# Critical cooling rate of a nucleation-limited glass: comments in the margin

**The line to be annotated.** A liquid particle of volume $V$ is cooled at the constant rate $q$ from $T_i$ to $T_f$. It arrives without a crystal nucleus with probability

$$P=\exp\!\left(-\frac{VJ}{q}\right),\qquad J=\int_{T_f}^{T_i} I(T)\,dT ,$$

so the glass yield $P$ requires the cooling rate

$$q_P=\frac{VJ}{\ln(1/P)} .$$

## Comment 1, on "independent homogeneous nucleation"

The phrase stands for the following premises.

1. At $T_i$, below the melting temperature, the particle is liquid and contains no nucleus.
2. Given that no nucleus has formed so far, a small region of volume $v$ forms one during the next short time $dt$ with probability $I(T)\,v\,dt+o(dt)$. The rate $I$ is continuous and depends on the current temperature alone, so there is no transient and no memory of the path.
3. Disjoint regions nucleate independently. A nucleus belongs to the region that holds its centre.
4. The temperature is uniform in the particle, $V$ is constant, and $I$ has the same value up to the surface. Surfaces and impurities add no nuclei.
5. A nucleus, once formed, grows and makes the whole particle crystalline. A particle that reaches $T_f$ without a nucleus counts as glass.

The cooling rate is positive by convention: $q=-dT/dt$. The unit of $I$ is one per volume and time, so $J$ has the unit temperature per volume and time, and $VJ$ is a cooling rate.

## Comment 2, on the factor $V$

Premise 2 speaks of a small region, while the result contains the whole particle. Divide the particle into $M$ equal cells of volume $V/M$. By independence, the probability that none of them nucleates during $dt$ is the product

$$\left(1-\frac{IV}{M}\,dt+o(dt)\right)^{M}=1-IV\,dt+o(dt).$$

The linear term collects one contribution $-IV\,dt/M$ from each of the $M$ factors. The number of cells cancels, and the whole particle has the nucleation probability $IV\,dt$ per short time.

The full volume $V$ stands here, without a correction for material that has already crystallised. The probability is conditional on the absence of any nucleus, and under that condition the entire particle is still liquid.

## Comment 3, on the exponential

Let $S(t)$ be the probability that no nucleus has formed up to time $t$, with $S(0)=1$ at $T_i$. To be free of nuclei at $t+dt$, the particle must be free at $t$ and must then survive the next step:

$$S(t+dt)=S(t)\,\bigl[1-V\,I(T(t))\,dt+o(dt)\bigr].$$

Subtract $S(t)$, divide by $dt$ and let $dt\to0$:

$$\frac{dS}{dt}=-V\,I(T(t))\,S .$$

Define $\Lambda(t)=V\int_0^t I(T(t'))\,dt'$, so that $d\Lambda/dt=VI$. Then

$$\frac{d}{dt}\left(S\,e^{\Lambda}\right)=e^{\Lambda}\left(\frac{dS}{dt}+VI\,S\right)=0 .$$

The product $S\,e^{\Lambda}$ keeps its initial value 1, which gives $S=e^{-\Lambda}$. This route does not divide by $S$, so it needs no prior assumption that $S$ stays positive.

## Comment 4, on the change from time to temperature

With $T(t')=T_i-qt'$ one has $dt'=-dT/q$. The time $t'=0$ corresponds to $T_i$, and the end of cooling corresponds to $T_f<T_i$. Hence

$$\Lambda=V\int_{T_i}^{T_f} I(T)\left(-\frac{dT}{q}\right)=\frac{V}{q}\int_{T_f}^{T_i} I(T)\,dT=\frac{VJ}{q}.$$

The minus sign is used up in exchanging the limits. The factor $1/q$ is the time spent per unit of temperature. It leaves the integral because $q$ is constant. For a rate $q(T)>0$ that varies during cooling, the same substitution gives $\Lambda=V\int_{T_f}^{T_i} I(T)\,dT/q(T)$.

## Comment 5, on the meaning of the exponent

The exponent $\Lambda$ is an accumulated hazard. The probability that the particle fails is $1-e^{-\Lambda}$, and this is smaller than $\Lambda$ for every $\Lambda>0$. To see it, consider $\Lambda-1+e^{-\Lambda}$: it vanishes at $\Lambda=0$, and its derivative $1-e^{-\Lambda}$ is positive for $\Lambda>0$.

The condition $\Lambda=1$, or $q=VJ$, therefore does not mark a boundary between glass and crystal. It corresponds to the yield $P=1/e$.

## Comment 6, on "critical"

Take $0<P<1$ and $J>0$. The logarithm of $P=e^{-VJ/q}$ is $\ln(1/P)=VJ/q$, and solving for $q$ gives $q_P$. The direction of the requirement follows from

$$\frac{d}{dq}\,e^{-VJ/q}=\frac{VJ}{q^{2}}\,e^{-VJ/q}>0 .$$

Every rate $q\ge q_P$ gives at least the yield $P$, and every slower rate gives less. The critical rate is thus a threshold for a stated yield. Two yields $P_1$ and $P_2$ of the same particle require rates in the ratio

$$\frac{q_{P_2}}{q_{P_1}}=\frac{\ln(1/P_1)}{\ln(1/P_2)} .$$

As $P\to1$ the denominator of $q_P$ tends to zero and the required rate grows without bound.

For a tolerated failure probability $f=1-P$, Comment 5 with $\Lambda=\ln(1/P)$ gives $f<\ln(1/P)$. The simpler expression $VJ/f$ is therefore larger than $q_P$, and a particle cooled at that rate meets the required yield.

## Comment 7, on "volume scaling"

The premises make $J$ independent of $V$. At fixed $P$, $T_i$ and $T_f$, the critical rate is then proportional to the volume. For a sphere of diameter $d$,

$$q_P=\frac{\pi d^{3}J}{6\ln(1/P)} ,$$

and halving the diameter divides the critical rate by eight.

At a fixed cooling rate, the volume acts on the yield through an exponent. If a particle of volume $V_0$ has the yield $P_0=e^{-V_0J/q}$, a particle of volume $V$ has

$$P(V)=e^{-VJ/q}=P_0^{\,V/V_0}.$$

## Comment 8, on one particle and many

Let $N$ equal particles be isolated, so that a crystalline particle does not seed its neighbours. Each one is glassy with probability $P$. The expected number of glassy particles is $NP$, and the expected glassy fraction is $P$ whatever the value of $N$.

The demand that all $N$ particles be glassy is different. By independence its probability is

$$P_{\text{all}}=P^{N}=e^{-NVJ/q},\qquad\text{so}\qquad q=\frac{NVJ}{\ln(1/P_{\text{all}})} .$$

Here the total volume $NV$ takes the place of $V$. Isolation lowers the critical rate when the goal is a glassy fraction. It does not lower it when every particle must succeed.

## Comment 9, on a spread of particle sizes

Let the volumes be distributed with mean $\bar V$, and write $s=J/q$. The glassy fraction by number is the average $Y=\langle e^{-sV}\rangle$. The exponential is convex and lies above its tangent at $\bar V$:

$$e^{-sV}\ge e^{-s\bar V}\,\bigl[1-s(V-\bar V)\bigr].$$

Averaging removes the linear term, so $Y\ge e^{-s\bar V}$. A rate calculated from the mean volume therefore secures at least the intended yield by number.

A gamma distribution makes this explicit. Its density is

$$p(V)=\frac{(\kappa/\bar V)^{\kappa}}{\Gamma(\kappa)}\,V^{\kappa-1}e^{-\kappa V/\bar V},\qquad \kappa>0,$$

with mean $\bar V$ and variance $\bar V^2/\kappa$. Using $\int_0^\infty V^{\kappa-1}e^{-aV}dV=\Gamma(\kappa)\,a^{-\kappa}$ with $a=\kappa/\bar V+s$, one finds

$$Y=\left(1+\frac{\bar VJ}{\kappa q}\right)^{-\kappa},\qquad q=\frac{\bar VJ}{\kappa\,(P^{-1/\kappa}-1)}\quad\text{for } Y=P .$$

For $\kappa\to\infty$ the spread vanishes. Since $P^{-1/\kappa}=e^{\ln(1/P)/\kappa}$, the denominator then tends to $\ln(1/P)$, and the formula for equal particles returns.

The glassy fraction by volume is another quantity, because the larger particles fail more often:

$$Y_V=\frac{\langle Ve^{-sV}\rangle}{\bar V}=-\frac{1}{\bar V}\frac{dY}{ds}=\left(1+\frac{\bar VJ}{\kappa q}\right)^{-\kappa-1}<Y .$$

A stated yield must therefore say whether it counts particles or volume.

## Comment 10, on where the failures occur

The particle nucleates between $T$ and $T-dT$ if it survives down to $T$ and then fails. The probability density of this temperature is

$$p(T)=\frac{V\,I(T)}{q}\exp\!\left(-\frac{V}{q}\int_T^{T_i}I(T')\,dT'\right).$$

Its integral over the window is $1-P$, the total failure probability. At a maximum of $p$ inside the window the derivative of $\ln p$ vanishes:

$$\frac{1}{I}\frac{dI}{dT}+\frac{VI}{q}=0 .$$

There $dI/dT$ is negative. If $I(T)$ has a single peak and $T_i$ lies above it, the most probable nucleation temperature thus lies above the temperature of that peak: cooling meets the hot flank first, and particles lost there cannot fail later.

## Comment 11, on the function $I(T)$

The result holds for any $I(T)$ that meets the premises. The following model supplies one. Take a spherical nucleus of radius $r$ with interface energy $\sigma$ per area, no elastic energy, and a free-energy gain $\Delta g>0$ per volume on crystallisation. The work of formation is

$$W(r)=4\pi r^{2}\sigma-\tfrac43\pi r^{3}\Delta g .$$

The condition $dW/dr=8\pi r\sigma-4\pi r^2\Delta g=0$ gives, for $r>0$,

$$r^*=\frac{2\sigma}{\Delta g},\qquad W^*=W(r^*)=\frac{16\pi\sigma^{3}}{3\,\Delta g^{2}} .$$

Let the enthalpy difference $\Delta h$ and the entropy difference $\Delta s$ per volume be independent of temperature. Then $\Delta g=\Delta h-T\Delta s$. It vanishes at the melting temperature $T_m$, so $\Delta s=\Delta h/T_m$ and $\Delta g=\Delta h\,(1-T/T_m)$.

The model rate for $T_0<T<T_m$ is

$$I(T)=I_0\exp\!\left(-\frac{B}{T-T_0}\right)\exp\!\left(-\frac{W^*(T)}{k_BT}\right).$$

The first exponential describes the slowing of atomic attachment, the second the nucleation barrier. The rate tends to zero at both ends: at $T_m$ because $W^*$ diverges, at $T_0$ because the first exponent diverges. Being positive and continuous in between, it has a maximum $I_{\max}$ inside the interval. One may then write $J=I_{\max}\,\Delta T_{\text{eff}}$, which defines an effective width of the dangerous temperature range.

## Comment 12, on the upper limit of the integral

The count starts at $T_i$, although the liquid is already undercooled just below $T_m$. The omitted part can be bounded. Between $T_i$ and $T_m$ the barrier is at least $W^*(T_i)$, the temperature is at most $T_m$, and the attachment factor is below 1. Hence

$$\int_{T_i}^{T_m}I\,dT\le (T_m-T_i)\,I_0\exp\!\left(-\frac{W^*(T_i)}{k_BT_m}\right).$$

If this bound is small compared with $J$, so is the omitted part.

## Comment 13, the numbers for a nanoparticle

The system is a model of an isolated GeTe nanoparticle. All its material parameters are assumed, so the results belong to the model and not to GeTe.

| Assumed parameter | Value |
|---|---|
| melting temperature $T_m$ | 1000 K |
| enthalpy difference $\Delta h$ | 10⁹ J/m³ |
| interface energy $\sigma$ | 0.12 J/m² |
| rate prefactor $I_0$ | 10⁴¹ m⁻³ s⁻¹ |
| attachment parameter $B$ | 2000 K |
| attachment parameter $T_0$ | 350 K |

The sphere has a diameter of 20 nm and is cooled from 900 K to 400 K. The required yield is $P=$ 0.9.

**The rate integral.** The model rate peaks at 551 K with $I_{\max}=$ 3.02 × 10²⁸ m⁻³ s⁻¹. Numerical integration gives $\Delta T_{\text{eff}}=$ 82.9 K, and therefore $J=$ 2.50 × 10³⁰ K m⁻³ s⁻¹.

**The two checks on the window.** The bound of Comment 12, divided by $J$, is 3.4 × 10⁻⁷⁹, so starting the integral at $T_m$ would raise $J$ and $q_P$ by no more than this fraction. The critical nucleus is largest at $T_i$, where its diameter $2r^*$ is 4.80 nm. It is smaller than the particle throughout the window.

**The critical rate.** The volume is $V=\pi d^3/6=$ 4.19 × 10⁻²⁴ m³, and $\ln(1/P)=$ 0.105. Hence

$q_P=VJ/\ln(1/P)=$ 9.95 × 10⁷ K/s.

At this rate the passage from $T_i$ to $T_f$ takes 5.03 × 10⁻⁶ s.

**The check by multiplication.** Divide the window into 500 equal temperature steps $\delta T$ and multiply the survival factors $1-V\,I(T)\,\delta T/q_P$, each taken at the middle of its step. The product is 0.900, in agreement with the required yield.

**The scaling.** With half the diameter and the same yield, the critical rate falls to one eighth, 1.24 × 10⁷ K/s.

The scaling of the critical rate with the diameter is illustrated by the yield $e^{-VJ/q}$, plotted against the cooling rate for diameters of 20 nm and 10 nm, with the material parameters and the window from 900 K to 400 K held fixed. On the logarithmic axis the two curves have the same shape, and that of the smaller particle lies at rates eight times lower. Both rise gradually and cross the required yield of 0.9 at their respective critical rates.

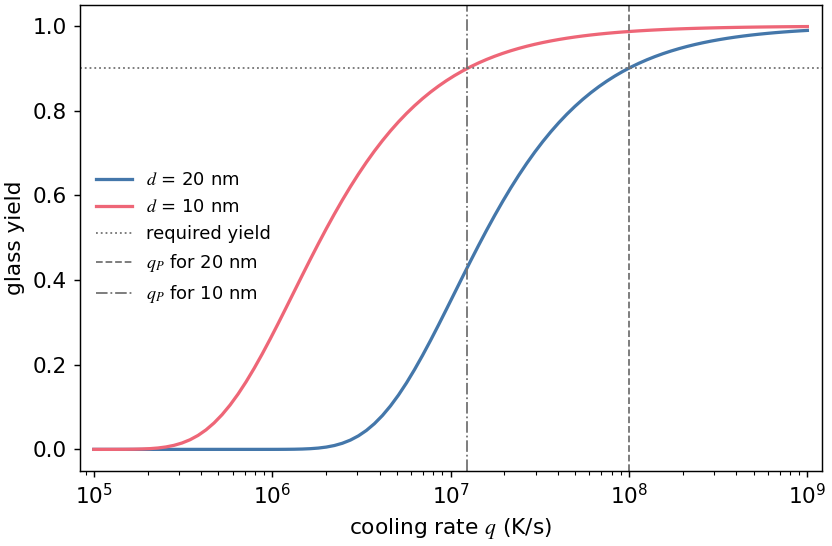

